Condensate fraction, sound speed and superfluid density from the one-body density matrix

For N bosons with field operator ψ, the one-body density matrix ρ₁(r, r′) = ⟨ψ†(r)ψ(r′)⟩ has trace N. The Penrose–Onsager criterion defines condensation as the existence of an eigenvalue N₀ of order N as N → ∞ at fixed density.

Problem. Model the para-excitons at the centre of a wide strain trap in Cu₂O as a uniform equilibrium gas of spinless bosons, with density n = 10¹⁶ cm⁻³ and an assumed mass m of 3 electron masses. The table lists g = ρ₁/n at separation s = |r − r′|, as a simulation would yield it. The values are made for the exercise and have independent standard errors σ; take m, n and T as error-free.

| | T = 0 | T = 0.2 K |
|---|---|---|
| g₁, at s₁ = 500 nm | 0.986701 | 0.8255 |
| g₂, at s₂ = 1000 nm | 0.986583 | 0.8202 |
| g₃, at s₃ = 2000 nm | 0.986553 | 0.8176 |
| σ | 0.000001 | 0.0001 |

Find, with errors, both condensate fractions f = N₀/N, the sound speed c at T = 0 and the superfluid density n_s of the warm gas.

Solution. In a uniform gas of volume V the eigenfunctions of ρ₁ are plane waves, and its eigenvalues are the occupations n_k. Separating n₀ = N₀/V and integrating over directions gives

ρ₁(s) = n₀ + [1/(2π²s)] ∫₀^∞ k n_k sin(ks) dk.

The second term vanishes as s → ∞ by the Riemann–Lebesgue lemma, so g → f.

Assume that the long waves are small phase fluctuations, ψ ≈ √n₀ (1 + iθ), with θ = V^(−1/2) Σ θ_k exp(ik·r). Then n_k = n₀⟨|θ_k|²⟩. The superflow, of velocity ħ∇θ/m, has energy Σ ħ²n_s k²|θ_k|²/(2m). At T = 0 take n_s = n and harmonic modes of frequency ck; each term then averages to half the zero-point energy, ħck/4. At T > 0, for ħck ≪ k_BT, equipartition gives k_BT/2. Hence, as k → 0,

n_k ≈ n₀mc/(2ħnk) at T = 0,
n_k ≈ n₀mk_BT/(ħ²n_s k²) at T > 0.

Take n_k smooth for k > 0, so that these poles govern large s. With a convergence factor exp(−ηk), η → 0⁺, the integrals of sin(ks) and sin(ks)/k are 1/s and π/2, giving

g = f(1 + A/s²), A = mc/(4π²ħn), at T = 0,
g = f(1 + B/s), B = mk_BT/(4πħ²n_s), at T > 0.

We assume these leading forms at all tabulated distances. Both read g = f(1 + Lx), with (L, x) = (A, 1/s²) or (B, 1/s). The outer points give

f = (x₁g₃ − x₃g₁)/(x₁ − x₃),
L = (g₁ − g₃)/(x₁g₃ − x₃g₁).

Differentiation yields the first-order errors

δf = (x₁δg₃ − x₃δg₁)/(x₁ − x₃),
δL/L = (g₃δg₁ − g₁δg₃)/[f(g₁ − g₃)].

A common normalisation error, δgᵢ ∝ gᵢ, therefore shifts f but cancels from L. Independent errors add in quadrature:

σ_f = σ√(x₁² + x₃²)/(x₁ − x₃),
σ_L/L = σ√(g₁² + g₃²)/[f(g₁ − g₃)].

Since c ∝ A and n_s ∝ 1/B, each has the relative error σ_L/L, which the small difference g₁ − g₃ amplifies.

For the model gas at T = 0,

f = 0.9865431 ± 0.0000011,
A = 40.0 ± 0.4 nm²,
c = 609 ± 6 m/s.

At 0.2 K,

f = 0.81497 ± 0.00014,
B = 6.46 ± 0.12 nm,
n_s/n = 0.836 ± 0.015.

The predicted middle values, 0.9865826 and 0.82023, match the unused data g₂ within σ. Both limits f are positive, so N₀ = fN meets the criterion at both temperatures. Combining δn_s/n_s = −δB/B with δf gives (n_s − n₀)/n = 0.021 ± 0.015 for the warm gas: these data do not separate the superfluid from the condensate density at two standard errors.

How fast does g approach the condensate fraction in each gas? On logarithmic axes, the excess g/f − 1 falls with slope −2 at T = 0, where A = 40.0 nm², while at 0.2 K, where B = 6.46 nm, it is far larger and falls only with slope −1. The outer points fix f and each line, so only the middle points test the assumed power laws.

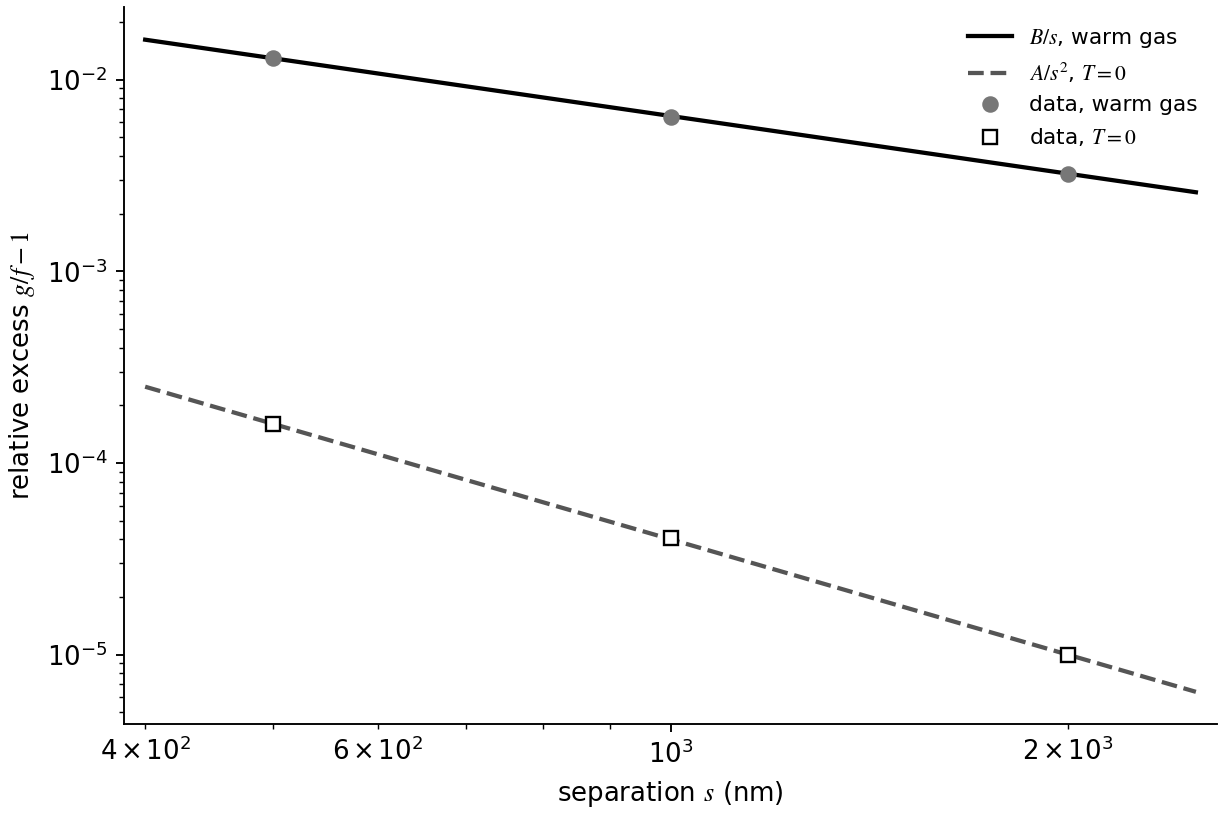

